# Strain-broadened EPR line of a vibronic doublet: a model of Sc²⁺ in CaF₂

## Problem

A Sc²⁺ ion in CaF₂ is modelled as a single d electron with spin $S=1/2$ on a site of cubic symmetry. Its lowest orbital level is taken to be the doublet $|\theta\rangle=d_{3z^2-r^2}$, $|\epsilon\rangle=d_{x^2-y^2}$, with the coordinate axes along the cube axes. In this basis define

$$U_\theta=\begin{pmatrix}-1&0\\0&1\end{pmatrix},\qquad U_\epsilon=\begin{pmatrix}0&1\\1&0\end{pmatrix},\qquad U(\beta)=U_\theta\cos\beta+U_\epsilon\sin\beta .$$

Three interactions act on the doublet.

**Jahn–Teller coupling.** The neighbours of the ion are displaced along a two-dimensional vibrational coordinate of fixed radius and polar angle $\chi$. This adds the energy $KU(\chi)$ with $K>0$. The electron follows the lower eigenstate adiabatically (the Born–Oppenheimer approximation). The angle moves as a free rotor, so a nuclear wave function $e^{ij\chi}$ has an energy proportional to $j^2$. The gap between the lowest rotor level and the next is written $3\Gamma$.

**Random strain.** Each centre feels a static strain with components

$$e_\theta=e_{zz}-\tfrac12(e_{xx}+e_{yy})=e\cos\phi,\qquad e_\epsilon=\tfrac{\sqrt3}{2}(e_{xx}-e_{yy})=e\sin\phi ,$$

where $e\ge0$. The strain adds the energy $VeU(\phi)$. Over the sample, $e_\theta$ and $e_\epsilon$ are assumed to be independent Gaussian variables with zero mean and the same standard deviation $s$.

**Zeeman interaction.** A magnetic field $\mathbf B$ with direction cosines $(l,m,n)$ adds

$$H_Z=g_1\mu_B\,\mathbf B\cdot\mathbf S+\tfrac12 g_2\mu_B\left[(3B_zS_z-\mathbf B\cdot\mathbf S)\,U_\theta+\sqrt3\,(B_xS_x-B_yS_y)\,U_\epsilon\right],$$

where $\mu_B$ is the Bohr magneton and the spin is measured in units of $\hbar$.

In the electron paramagnetic resonance (EPR) measurement, a microwave field of fixed frequency $\nu$, perpendicular to $\mathbf B$, flips the spin through the $g_1$ term while $B$ is swept. The $g$ value of a resonance is defined by $h\nu=g\mu_BB$. Relaxation between the two states of the doublet is left out.

| Quantity | Value | Status |
|---|---|---|
| Microwave frequency $\nu$ | 9.5 GHz | given |
| Isotropic factor $g_1$ | 1.97 | assumed |
| Anisotropic factor $g_2$ | −0.03 | assumed |
| Rotor gap $3\Gamma$ | 1 meV | assumed |
| Strain coupling $V$ | 1 eV | assumed |
| Strain spread $s$ | 10⁻⁵ | assumed |
| Lorentzian half-width $w$ of one centre, on the $g$ axis | 0.0005 | assumed |
| Elastic constant $C_{11}$ of CaF₂ | 164 GPa | compiled value (Råsander 2015) |
| Elastic constant $C_{12}$ of CaF₂ | 44 GPa | compiled value (Råsander 2015) |

Results that rest on the assumed parameters belong to the model and are not measured properties of Sc²⁺ in CaF₂.

1. Find the factor $q$ by which the nuclear motion reduces $U_\theta$ and $U_\epsilon$ in the lowest level.
2. Derive the $g$ values of one strained centre, with their conditions of validity.
3. Check those conditions for the data, and express the strain scales as stresses.
4. Derive the line shape of the sample and find its edge fields for $\mathbf B$ along [001], [113], [110] and [111].
5. Include the width $w$, and find the error made if the two peaks for [001] are taken for the edges.

## Solution

### 1. The reduction factor

The matrix $U(\beta)$ has the eigenvalues $\pm1$, with eigenvectors

$$u_+(\beta)=\begin{pmatrix}\sin(\beta/2)\\ \cos(\beta/2)\end{pmatrix},\qquad u_-(\beta)=\begin{pmatrix}\cos(\beta/2)\\ -\sin(\beta/2)\end{pmatrix}.$$

Multiplying out gives the expectation values

$$u_\pm(\chi)^{\mathsf T}\,U(\beta)\,u_\pm(\chi)=\pm\cos(\chi-\beta).\tag{1}$$

The electron occupies $u_-(\chi)$, which changes sign when $\chi$ advances by $2\pi$. The total wave function must be single-valued, so the nuclear factor changes sign too, and $j$ is half an odd integer. The lowest level is therefore the pair $j=\pm1/2$, and the pair $j=\pm3/2$ lies $3\Gamma$ above it. The lowest pair is called the vibronic doublet, since its states combine vibrational and electronic motion. A real, normalised basis for it is

$$\Psi_\theta=\frac{\cos(\chi/2)}{\sqrt\pi}\,u_-(\chi),\qquad \Psi_\epsilon=-\frac{\sin(\chi/2)}{\sqrt\pi}\,u_-(\chi).$$

By Eq. (1), the matrix of $U(\beta)$ in this basis is

$$-\frac1{2\pi}\int_0^{2\pi}\begin{pmatrix}1+\cos\chi&-\sin\chi\\-\sin\chi&1-\cos\chi\end{pmatrix}\cos(\chi-\beta)\,d\chi=\tfrac12\,U(\beta).$$

Inside the vibronic doublet, every $U$ is thus replaced by $qU$, with the reduction factor

$$q=\tfrac12 .$$

The $g_1$ term contains no orbital operator and keeps its full size.

### 2. The g values of one centre

The strain term becomes $\tfrac12\delta\,U(\phi)$, which splits the doublet by

$$\delta=2qVe .$$

Quantise the spin along the field, with projection $M=\pm1/2$. The spin components perpendicular to the field enter through the $g_2$ term and connect levels separated by about $g_1\mu_BB$ or $|g_1\mu_BB\pm\delta|$. We take these gaps to be large compared with $|qg_2|\mu_BB$ and keep the $g_2$ term to first order in that ratio. This amounts to replacing $\mathbf S$ by $M(l,m,n)$.

The field direction then enters through two combinations, which define a length $f$ and an angle $\alpha$:

$$f\cos\alpha=\tfrac12(3n^2-1),\qquad f\sin\alpha=\tfrac{\sqrt3}{2}(l^2-m^2).$$

Square and add, using $l^2+m^2+n^2=1$. The sum is $l^4+m^4+n^4-(l^2m^2+m^2n^2+n^2l^2)$, so that

$$f=\sqrt{1-3(l^2m^2+m^2n^2+n^2l^2)} .\tag{2}$$

For each $M$ the Hamiltonian is now a $2\times2$ matrix,

$$H_M=g_1\mu_BBM+\tfrac12\delta\,U(\phi)+MA\,U(\alpha),\qquad A=qg_2f\mu_BB .$$

The last two terms add like two vectors in a plane, at the relative angle $\psi=\phi-\alpha$. Their sum has the eigenvalues $\pm R_M$, where $R_M$ is the length of the resultant. By the law of cosines,

$$E_\pm(M)=g_1\mu_BBM\pm R_M,\qquad R_M=\tfrac12\sqrt{\delta^2+A^2+4M\delta A\cos\psi}.$$

The sign labels the upper and the lower strain branch. For $\delta\gg|A|$ the resultant points along $\phi$ for both values of $M$, so the states within the doublet are $u_\pm(\phi)$ for either spin direction. The microwave field acts on the spin and therefore drives transitions within a branch. Expanding $R_{1/2}-R_{-1/2}$ through third order in $A/\delta$ gives

$$h\nu=g_1\mu_BB\pm A\cos\psi\left(1-\frac{A^2}{2\delta^2}\sin^2\psi\right).\tag{3}$$

The upper limit on the strain comes from the level at $3\Gamma$. By Eq. (1), the strain and $g_2$ terms act on the rotor as a potential $-W\cos(\chi-\chi_0)$, where $qW=R_M$ and $\chi_0$ is the direction of the resultant. The nuclear factors of the two branches are the cosine and the sine of $(\chi-\chi_0)/2$. The potential couples each of them to the corresponding function of $3(\chi-\chi_0)/2$, with the matrix element $-W/2=-R_M$.

In second-order perturbation theory both branches therefore shift by $-R_M^2/(3\Gamma)$. Since $R_{1/2}^2-R_{-1/2}^2=\delta A\cos\psi$, the transition energy changes by

$$-\frac{\delta}{3\Gamma}\,A\cos\psi .\tag{4}$$

Relative to $A\cos\psi$, the correction in Eq. (3) is at most $A^2/(2\delta^2)$, and that in Eq. (4) is $\delta/(3\Gamma)$. Dropping both and dividing by $\mu_BB$ gives

$$\boxed{g_\pm=g_1\pm qg_2f\cos(\phi-\alpha)}\tag{5}$$

under the conditions

$$|qg_2|\mu_BB\ll\delta\ll3\Gamma,\qquad |qg_2|\mu_BB\ll g_1\mu_BB,\qquad |qg_2|\mu_BB\ll|g_1\mu_BB-\delta| .$$

The strain magnitude $e$ has cancelled from Eq. (5). The strain angle $\phi$ selects the state within the doublet, and that state sets the $g$ value.

### 3. Checking the conditions

The field at $g=g_1$ is $B_0=h\nu/(g_1\mu_B)$ = 344.5 mT. Let $a=|qg_2|\mu_BB_0$, which is $|A|$ at this field for $f=1$, and let $\delta_0=2qVs$ be the splitting at $e=s$. The four energy scales are:

| Scale | Energy (meV) | Energy divided by $h$ (GHz) |
|---|---|---|
| Zeeman anisotropy $a$ | 2.99 × 10⁻⁴ | 0.0723 |
| Strain splitting $\delta_0$ | 0.0100 | 2.42 |
| Microwave quantum $h\nu$ | 0.0393 | 9.5 |
| Rotor gap $3\Gamma$ | 1 | 242 |

At $\delta=\delta_0$ the two relative corrections are $a^2/(2\delta_0^2)$ = 0.045 % and $\delta_0/(3\Gamma)$ = 1.0 %.

The splitting varies from centre to centre. In polar coordinates the Gaussian strain distribution is

$$\frac{1}{2\pi s^2}\exp\left(-\frac{e^2}{2s^2}\right)e\,de\,d\phi .$$

Hence $\phi$ is uniform and independent of $e$. Integrating over $e$ shows that the fraction of centres with a splitting above $\delta$ is $\exp[-\delta^2/(2\delta_0^2)]$. The window $10a<\delta<h\nu-10a$ keeps both $\delta$ and $h\nu-\delta$ above ten times the anisotropy, and it holds 95.5 % of the centres. At its upper end, $\delta/(3\Gamma)$ is 3.6 %.

To convert strain to stress, apply a uniaxial stress $\sigma$ along [001]. Subtracting Hooke's law for the $xx$ component from that for the $zz$ component gives $\sigma=(C_{11}-C_{12})(e_{zz}-e_{xx})$. Since $e_{xx}=e_{yy}$, we have $e_\epsilon=0$ and

$$|\sigma|=(C_{11}-C_{12})\,e=(C_{11}-C_{12})\,\frac{\delta}{2qV}.$$

With $C_{11}-C_{12}$ = 120 GPa, the strain spread $s$ corresponds to 1.20 MPa. The limits $\delta=a$ and $\delta=3\Gamma$ correspond to 0.0359 MPa and 120 MPa.

### 4. The line shape

We now apply Eq. (5) to all centres. For $f>0$ define the half-span $\Delta g$ and the reduced position $x$ by

$$\Delta g=|qg_2|f,\qquad x=\frac{g-g_1}{\Delta g}.$$

One branch has $x=\cos\psi$ and the other has $x=-\cos\psi$, with $\psi$ uniform over a full turn. Each $x$ between $-1$ and $1$ is reached at two angles, at both of which $|dx/d\psi|=\sqrt{1-x^2}$. The probability density is therefore

$$\boxed{p(x)=\frac{2}{2\pi\,|dx/d\psi|}=\frac{1}{\pi\sqrt{1-x^2}},\qquad |x|<1}\tag{6}$$

and it vanishes for $|x|>1$. Both branches give the same density, so their relative populations drop out. The spin-flip matrix element is the same for all centres, which makes Eq. (6) the absorption shape on the $g$ axis.

The density has integrable peaks at $x=\pm1$, that is, at the edges $g=g_1\pm qg_2f$. They arise because $\cos\psi$ is stationary at $\psi=0$ and $\pi$, where a range of strain angles gives nearly the same $g$. The fraction of centres with $|x|>x_c$ is $1-(2/\pi)\arcsin x_c$, which is 28.7 % for $x_c$ = 0.9.

Substituting $g=h\nu/(\mu_BB)$ and multiplying by $|dx/dB|$ gives the distribution of resonance fields,

$$P(B)=\frac{h\nu}{\pi\mu_BB^2}\left[\Delta g^2-\left(\frac{h\nu}{\mu_BB}-g_1\right)^2\right]^{-1/2}.$$

Its edges lie at

$$B_{\rm low}=\frac{h\nu}{\mu_B(g_1+\Delta g)},\qquad B_{\rm high}=\frac{h\nu}{\mu_B(g_1-\Delta g)} .$$

With $h\nu/\mu_B$ = 678.8 mT and $|qg_2|$ = 0.0150, Eq. (2) leads to these values:

| Field direction | $f$ | $\Delta g$ | $B_{\rm low}$ (mT) | $B_{\rm high}$ (mT) | Separation (mT) |
|---|---|---|---|---|---|
| [001] | 1 | 0.0150 | 341.94 | 347.19 | 5.25 |
| [113] | 8/11 | 0.0109 | 342.65 | 346.46 | 3.82 |
| [110] | 1/2 | 0.00750 | 343.24 | 345.86 | 2.62 |
| [111] | 0 | 0 | 344.54 | 344.54 | 0 |

Along [111], Eq. (5) puts every centre at $g_1$, and the pattern collapses to one line. Neither $V$ nor $s$ appears in the edge fields. Within the conditions of Eq. (5), the width of this strain-broadened line therefore measures $|qg_2|$ and is independent of the strain level.

### 5. Finite width of each centre

Give each centre a normalised Lorentzian of reduced half-width $\gamma=w/\Delta g$. The line shape becomes

$$L(x)=\frac1{2\pi}\int_0^{2\pi}\frac{\gamma/\pi}{(x-\cos\psi)^2+\gamma^2}\,d\psi .$$

With $\zeta=\gamma-ix$, the integrand is the real part of $1/[\pi(\zeta+i\cos\psi)]$. For $\operatorname{Re}\zeta>0$, the average of $1/(\zeta+i\cos\psi)$ over a full turn is $(1+\zeta^2)^{-1/2}$, with the principal root. Thus

$$L(x)=\frac1\pi\operatorname{Re}\frac{1}{\sqrt{1+(\gamma-ix)^2}} .\tag{7}$$

To locate the peak near $x=1$, put $t=1-x$ and take $\gamma$ and $|t|$ small compared with 1. The quantity under the root reduces to $2(t-i\gamma)$. Writing $t=\gamma\cot\eta$ with $0<\eta<\pi$ gives

$$L\approx\frac{\sqrt{\sin\eta}\,\cos(\eta/2)}{\pi\sqrt{2\gamma}} .$$

The derivative with respect to $\eta$ vanishes when $\cot\eta=\tan(\eta/2)$, which gives $\eta=\pi/3$ and $t=\gamma/\sqrt3$. Since $L$ is even in $x$, each peak lies inside its edge by $w/\sqrt3$ on the $g$ axis. The peak separation is

$$\Delta g_{\rm pp}\approx2|qg_2|f-\frac{2w}{\sqrt3}.\tag{8}$$

For [001], $\gamma$ = 0.0333, and the estimate $1-\gamma/\sqrt3$ puts the peak at $x$ = 0.9808. Numerical maximisation of Eq. (7) gives $x$ = 0.9805, with a height 3.15 times that at the centre of the line. The two peaks fall at 341.99 mT and 347.14 mT, a separation of 5.14 mT against 5.25 mT for the edges.

Giving each centre a Lorentzian width turns the divergences of Eq. (6) at the edges $x=\pm1$ into the finite peaks of Eq. (7). The figure shows $L(x)$ for [001], where $\Delta g$ = 0.0150, with the assumed half-width $w$ = 0.0005 and with two and four times that value. As the width grows, the peaks become lower and move further inside the edges, as Eq. (8) describes, while the centre of the line hardly changes.

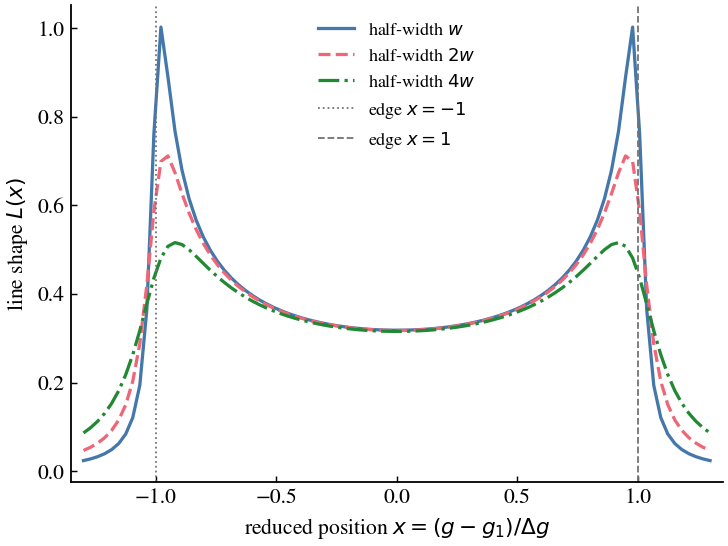

Taking the peaks for the edges, with $g_2$ known, would give $q=\Delta g_{\rm pp}/(2|g_2|)$ = 0.4902, which is too low by 2.0 %. Adding the term $w/(\sqrt3\,|g_2|)$ required by Eq. (8) gives 0.4999, to be compared with the model's $q=1/2$.